\section{What is derived}

A steady photocurrent is a sum of current pulses, one for each absorbed photon. Because the photons are absorbed at random instants, the sum fluctuates about its mean $I$. This page derives the spectral density of these fluctuations for a p-i-n photodiode whose depleted layer, of width $W$, is illuminated at one edge:
\begin{equation}
S_I(f)=2qI\left[\frac{\sin(\pi f\tau)}{\pi f\tau}\right]^2,\qquad \tau=\frac{W}{v}.
\label{eq:result}
\end{equation}
Here $q>0$ is the elementary charge, $v$ the carrier speed and $\tau$ the transit time. For $f\tau\to0$ the bracket tends to 1, which leaves the Schottky formula $S_I=2qI$.

The derivation has three parts: the pulse of one carrier from electrostatics, the statistics of many pulses, and the Fourier transform that joins them.

\section{Conventions and premises}

Frequencies $f$ are in cycles per unit time and are positive. The Fourier transform of a pulse $i(t)$ is
\begin{equation}
\hat\imath(f)=\int_{-\infty}^{\infty} i(t)\,e^{-2\pi \mathrm{i} f t}\,dt ,
\label{eq:ft}
\end{equation}
where the upright $\mathrm{i}$ is the imaginary unit. The spectral density is one-sided, so that its integral over positive frequencies is the variance of the current. The mean current is subtracted first, so $S_I$ contains no spike at $f=0$.

The premises are as follows.
\begin{enumerate}
\item The depleted layer fills $0<x<W$, with the p region at $x<0$ and the n region at $x>W$. Its area $A$ is wide enough for edge effects to be left out. The p and n regions act as ideal conductors, and the external circuit holds the voltage between them constant.
\item The permittivity $\varepsilon$ and the fixed charges in the layer do not change with time.
\item Each absorbed photon creates one electron--hole pair at $x=0$. The absorption instants form a Poisson process of constant rate $\lambda$. No other process contributes to the current.
\item Every electron crosses from $x=0$ to $x=W$ at the same constant speed $v$, independently of the other carriers. Every hole starts at its collecting edge and travels no distance in the layer.
\end{enumerate}

\section{The current pulse of one crossing}

An electron in the layer induces charge on both conducting regions. As it moves, this charge is redistributed through the external circuit, so current flows during the whole crossing. This is the content of Ramo's theorem, derived here for the planar layer.

The field equations are linear. The field caused by one electron can therefore be treated separately from the field of the bias and the fixed charges, and it contributes nothing to the voltage, which is held constant. Since the layer is wide, the total charge induced on the p region depends on the depth $x$ of the electron and not on its lateral position. Averaging over lateral positions leaves that charge unchanged, so the electron may be replaced by a uniform sheet of charge $-q/A$ at depth $x$.

Let $E_1$ be the field of the sheet between $0$ and $x$, and $E_2$ its field between $x$ and $W$, both counted positive toward larger $x$. Gauss's law at the sheet and the condition of unchanged voltage read
\begin{equation}
\varepsilon(E_2-E_1)=-\frac{q}{A},\qquad E_1x+E_2(W-x)=0 .
\label{eq:gauss}
\end{equation}
Inserting $E_2=E_1-q/(\varepsilon A)$ into the second equation gives $E_1W=q(W-x)/(\varepsilon A)$. The charge on the surface of the p region is $\varepsilon A E_1$, hence
\begin{equation}
Q_p=q\left(1-\frac{x}{W}\right).
\label{eq:qp}
\end{equation}
At $x=0$ this equals $q$, the charge of the hole just collected there, so creating the pair requires no sudden charge from the circuit. At $x=W$ it has fallen to zero.

Count the external current positive when it leaves the device at the p contact. It equals the rate at which $Q_p$ decreases. With $x=vt$,
\begin{equation}
i(t)=-\frac{dQ_p}{dt}=\frac{qv}{W}=\frac{q}{\tau}\quad(0<t<\tau),
\label{eq:pulse}
\end{equation}
and $i(t)=0$ at other times. The pulse is a rectangle of height $q/\tau$, duration $\tau$ and area $q$. The permittivity has cancelled.

\section{Mean and covariance of the pulse train}

If the photons are absorbed at instants $t_k$, the total current is
\begin{equation}
I_{\mathrm{tot}}(t)=\sum_k i(t-t_k).
\label{eq:train}
\end{equation}
Divide the time axis into cells of length $\Delta$ and let $N_j$ be the number of absorptions in cell $j$. For a Poisson process the $N_j$ are independent, and each has the distribution $P_n=m^n e^{-m}/n!$ with $m=\lambda\Delta$. Its first two factorial moments are
\begin{equation}
\langle N\rangle=\sum_n nP_n=m,\qquad \langle N(N-1)\rangle=\sum_n n(n-1)P_n=m^2 ,
\label{eq:moments}
\end{equation}
because the factors $n$ and $n(n-1)$ cancel against the factorial and leave the exponential series. The variance is therefore $m^2+m-m^2=m$, equal to the mean.

Now move every absorption to the start of its cell. This shifts each pulse by less than $\Delta$ and alters the current at a given instant only through pulses that begin or end within $\Delta$ of that instant. The expected number of such pulses vanishes with $\Delta$, so in the limit
\begin{equation}
I_{\mathrm{tot}}(t)=\sum_j N_j\,i(t-j\Delta).
\label{eq:cells}
\end{equation}
Taking the mean turns the sum into an integral:
\begin{equation}
I=\lambda\int_{-\infty}^{\infty}i(u)\,du=\lambda q .
\label{eq:mean}
\end{equation}
The rate of crossings is thus $\lambda=I/q$.

For the covariance, write $\delta I=I_{\mathrm{tot}}-I$ and use that $N_j$ and $N_k$ have covariance $\lambda\Delta$ for $j=k$ and zero otherwise. Of the double sum, the diagonal terms remain:
\begin{equation}
C(s)=\langle\delta I(t)\,\delta I(t+s)\rangle=\lambda\int_{-\infty}^{\infty}i(u)\,i(u+s)\,du .
\label{eq:cov}
\end{equation}
This is Campbell's theorem. The result does not depend on $t$, so the fluctuations have a spectral density in the sense of the Wiener--Khinchin theorem. Two instants are correlated when a single pulse can cover both.

\section{From covariance to spectrum: Carson's theorem}

By the Wiener--Khinchin theorem, the one-sided spectral density is
\begin{equation}
S_I(f)=2\int_{-\infty}^{\infty}C(s)\,e^{-2\pi\mathrm{i}fs}\,ds .
\label{eq:wk}
\end{equation}
The factor 2 collects the equal contributions of $f$ and $-f$. Insert \eqref{eq:cov} and replace $s$ by $w=u+s$. The pulse is bounded and of finite duration, so the order of integration may be chosen freely, and the double integral factorises:
\begin{equation}
S_I(f)=2\lambda\int i(u)\,e^{2\pi\mathrm{i}fu}\,du\int i(w)\,e^{-2\pi\mathrm{i}fw}\,dw .
\label{eq:factor}
\end{equation}
Since $i(t)$ is real, the first integral is the complex conjugate of the second. With $\lambda=I/q$ this gives Carson's theorem for identical pulses,
\begin{equation}
S_I(f)=2\,\frac{I}{q}\,|\hat\imath(f)|^2 .
\label{eq:carson}
\end{equation}
Equation \eqref{eq:carson} separates two questions. The prefactor holds the statistics of the crossings, and $|\hat\imath|^2$ holds the motion of one carrier. At low frequency $\hat\imath(f)$ tends to the pulse area $q$, so $S_I\to2qI$ for any pulse shape of finite duration and area $q$. The shape determines how the spectrum departs from that plateau.

\section{Transform of the rectangular pulse}

For the pulse \eqref{eq:pulse},
\begin{equation}
\hat\imath(f)=\frac{q}{\tau}\int_0^\tau e^{-2\pi\mathrm{i}ft}\,dt
=\frac{q}{\tau}\,\frac{1-e^{-2\pi\mathrm{i}f\tau}}{2\pi\mathrm{i}f}.
\label{eq:transform1}
\end{equation}
Taking the factor $e^{-\pi\mathrm{i}f\tau}$ out of the numerator leaves $2\mathrm{i}\sin(\pi f\tau)$, so that
\begin{equation}
\hat\imath(f)=q\,e^{-\pi\mathrm{i}f\tau}\,\frac{\sin(\pi f\tau)}{\pi f\tau}.
\label{eq:transform2}
\end{equation}
The phase factor has modulus 1. Inserting $|\hat\imath|^2$ into \eqref{eq:carson} cancels one power of $q$ and yields \eqref{eq:result}.

\section{Reading the result}

Put $y=\pi f\tau$, so that $S_I/(2qI)=(\sin y/y)^2$.

\textbf{Plateau.} For $y>0$, $\sin y\le y$. Integrating this inequality twice from zero gives first $\cos y\ge1-y^2/2$ and then $\sin y\ge y-y^3/6$. For $y^2\le6$ the latter can be divided by $y$ and squared, which gives $(\sin y/y)^2\ge1-y^2/3$. For $y^2>6$ the right-hand side is negative and the inequality holds as well. Therefore
\begin{equation}
0\le1-\frac{S_I(f)}{2qI}\le\frac{(\pi f\tau)^2}{3}.
\label{eq:bound}
\end{equation}
To keep the difference between $2qI$ and $S_I$ within a fraction $\eta$ of $2qI$, it suffices that $f\le\sqrt{3\eta}/(\pi\tau)$.

\textbf{Half-power frequency.} The derivative of $\sin y/y$ has the sign of $y\cos y-\sin y$. This expression is zero at $y=0$ and has the derivative $-y\sin y$, so it is negative for $0<y\le\pi$. The spectrum thus falls steadily from its plateau to zero at $y=\pi$. Beyond that point $(\sin y/y)^2\le1/\pi^2<1/2$. The value 1/2 is therefore reached once, at the root $y_h=$ 1.392 of $\sin y/y=1/\sqrt2$, and
\begin{equation}
f_h=\frac{y_h}{\pi\tau}.
\label{eq:half}
\end{equation}
The coefficient $y_h/\pi$ equals 0.443.

\textbf{Zeros.} At $f=n/\tau$, with $n=1,2,\dots$, the oscillation completes $n$ full periods during one crossing. Its average over the constant pulse vanishes, and so does $S_I$.

\section{A second route through the number in transit}

The rectangular pulse allows a check that does not use Carson's theorem. At any instant each electron in the layer contributes $q/\tau$, so $I_{\mathrm{tot}}(t)=(q/\tau)N(t)$, where $N(t)$ counts the absorptions during the preceding interval $\tau$. It is a Poisson variable of mean and variance $\lambda\tau$.

The counts at two instants separated by $|s|<\tau$ share an interval of length $\tau-|s|$. The absorptions outside it are independent. The covariance of the counts is thus $\lambda(\tau-|s|)$, and
\begin{equation}
C(s)=\frac{qI}{\tau}\left(1-\frac{|s|}{\tau}\right)\quad(|s|<\tau),
\label{eq:triangle}
\end{equation}
with $C(s)=0$ for larger separations. Since $C$ is even, \eqref{eq:wk} becomes
\begin{equation}
S_I(f)=\frac{4qI}{\tau}\int_0^\tau\left(1-\frac{s}{\tau}\right)\cos(2\pi fs)\,ds
=\frac{4qI}{\tau}\,\frac{1-\cos(2\pi f\tau)}{(2\pi f)^2\tau}.
\label{eq:second}
\end{equation}
With $1-\cos(2\pi f\tau)=2\sin^2(\pi f\tau)$ this is again \eqref{eq:result}.

\section{Noise in a finite bandwidth}

An ideal filter that passes frequencies from 0 to $B$ leaves the variance $\int_0^B S_I\,df$. Put $Y=\pi B\tau$ and integrate by parts:
\begin{equation}
\int_0^Y\frac{\sin^2y}{y^2}\,dy=-\frac{\sin^2Y}{Y}+\int_0^Y\frac{\sin2y}{y}\,dy
=\mathrm{Si}(2Y)-\frac{\sin^2Y}{Y},
\label{eq:parts}
\end{equation}
where $\mathrm{Si}(z)=\int_0^z(\sin u/u)\,du$. The variance in the band is
\begin{equation}
\sigma_B^2=\frac{2qI}{\pi\tau}\left[\mathrm{Si}(2\pi B\tau)-\frac{\sin^2(\pi B\tau)}{\pi B\tau}\right].
\label{eq:band}
\end{equation}
For $B\to\infty$ the bracket tends to $\pi/2$, and the total variance is $qI/\tau$. This agrees with $C(0)$ in \eqref{eq:triangle}. The transit time thus makes the total variance finite, whereas a spectrum equal to $2qI$ at all frequencies would give an infinite one.

\section{Why the place of illumination matters}

Suppose instead that every pair is created at depth $a$ inside the layer. The electron then travels $W-a$ and the hole travels $a$ in the opposite direction. Reversing both the charge and the velocity leaves the sign of the induced current unchanged, so the two contributions add. Their areas are $q(1-a/W)$ and $qa/W$, with sum $q$, and the plateau remains $2qI$.

The roll-off does change. If both carriers have speed $v$ and $a=W/2$, the pulse is a rectangle of height $2q/\tau$ and duration $\tau/2$. Equation \eqref{eq:result} then applies with $\tau/2$ in place of $\tau$, and the half-power frequency doubles. Edge illumination is therefore a premise of the factor with $\tau=W/v$, and not of the low-frequency plateau.

Both curves start from the same plateau, but they fall to half of it at different frequencies, $f\tau=$ 0.443 for pairs created at the edge and $f\tau=$ 0.886 for pairs created at mid-depth. Plotted is $S_I/(2qI)$ against $f\tau$, with the same $\tau=W/v$ for both curves and equal speeds $v$ of electrons and holes in the mid-depth case.

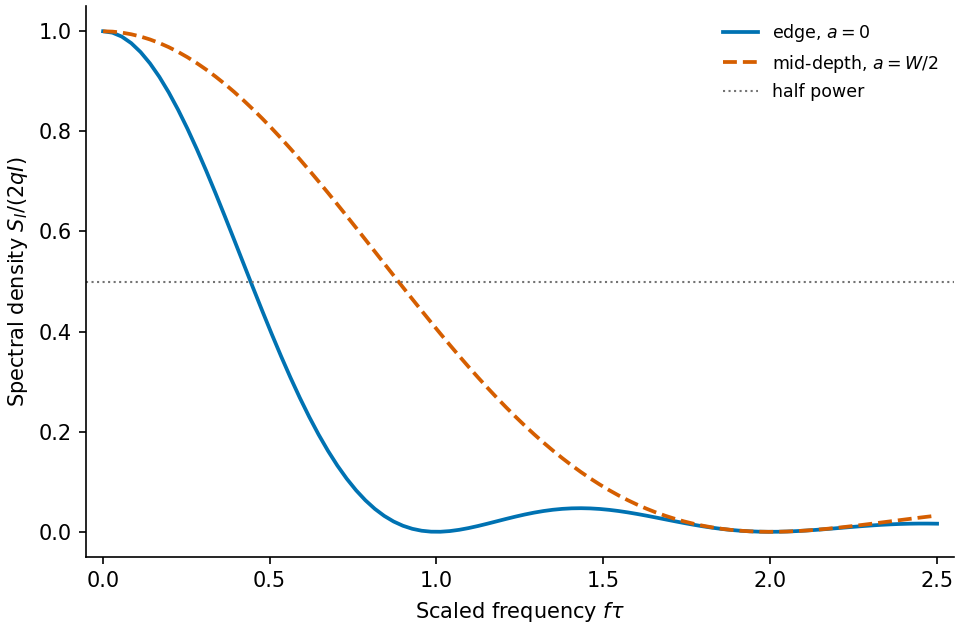

\section{Numerical illustration}

Consider a model silicon p-i-n photodiode at 300 K with a depleted layer of 10 $\mu$m, illuminated at its p-side edge. The mean photocurrent is 1 $\mu$A. The electron speed is an assumed 10⁷ cm/s.

\textbf{Crossings.} The transit time is $\tau=W/v=$ 100 ps. Electrons cross at the rate $I/q=$ 6.24 × 10¹² per second, so on average 624 of them are in transit.

\textbf{Check of independent motion.} Assume a uniformly illuminated area of 0.01 mm$^2$ and a total potential drop of 10 V across the layer. The mean charge in transit is $I\tau$. With the voltage held constant, the field of this charge averages to zero across the layer. By Gauss's law it varies monotonically by $I\tau/(\varepsilon A)$ in total, so its magnitude nowhere exceeds that amount. With the compiled static dielectric constant 11.7 (300 K, Ioffe Institute), the bound is 96.5 V/m. Relative to the mean field of the potential drop, $V/W$, it is 9.7 × 10⁻⁵. In this model the mean charge in transit thus changes the field by less than a thousandth of $V/W$.

\textbf{Spectrum.} The plateau is $2qI=$ 0.320 pA$^2$/Hz, or 0.566 pA per square root of hertz. By \eqref{eq:bound} $S_I$ lies below $2qI$ by at most 1 percent of $2qI$ up to at least 0.551 GHz. The half-power frequency is 4.43 GHz, and the first zero lies at $1/\tau=$ 10.0 GHz. At 3 GHz the roll-off factor is 0.737, which gives $S_I=$ 0.236 pA$^2$/Hz.

\textbf{Band noise.} For an ideal filter from 0 to $B=$ 3 GHz, \eqref{eq:band} gives a root-mean-square noise current of 29.5 nA. The plateau value extended over the same band would give 31.0 nA. Over all frequencies the model diode has a root-mean-square fluctuation of $\sqrt{qI/\tau}=$ 40.0 nA, which is 4.00 percent of the mean photocurrent.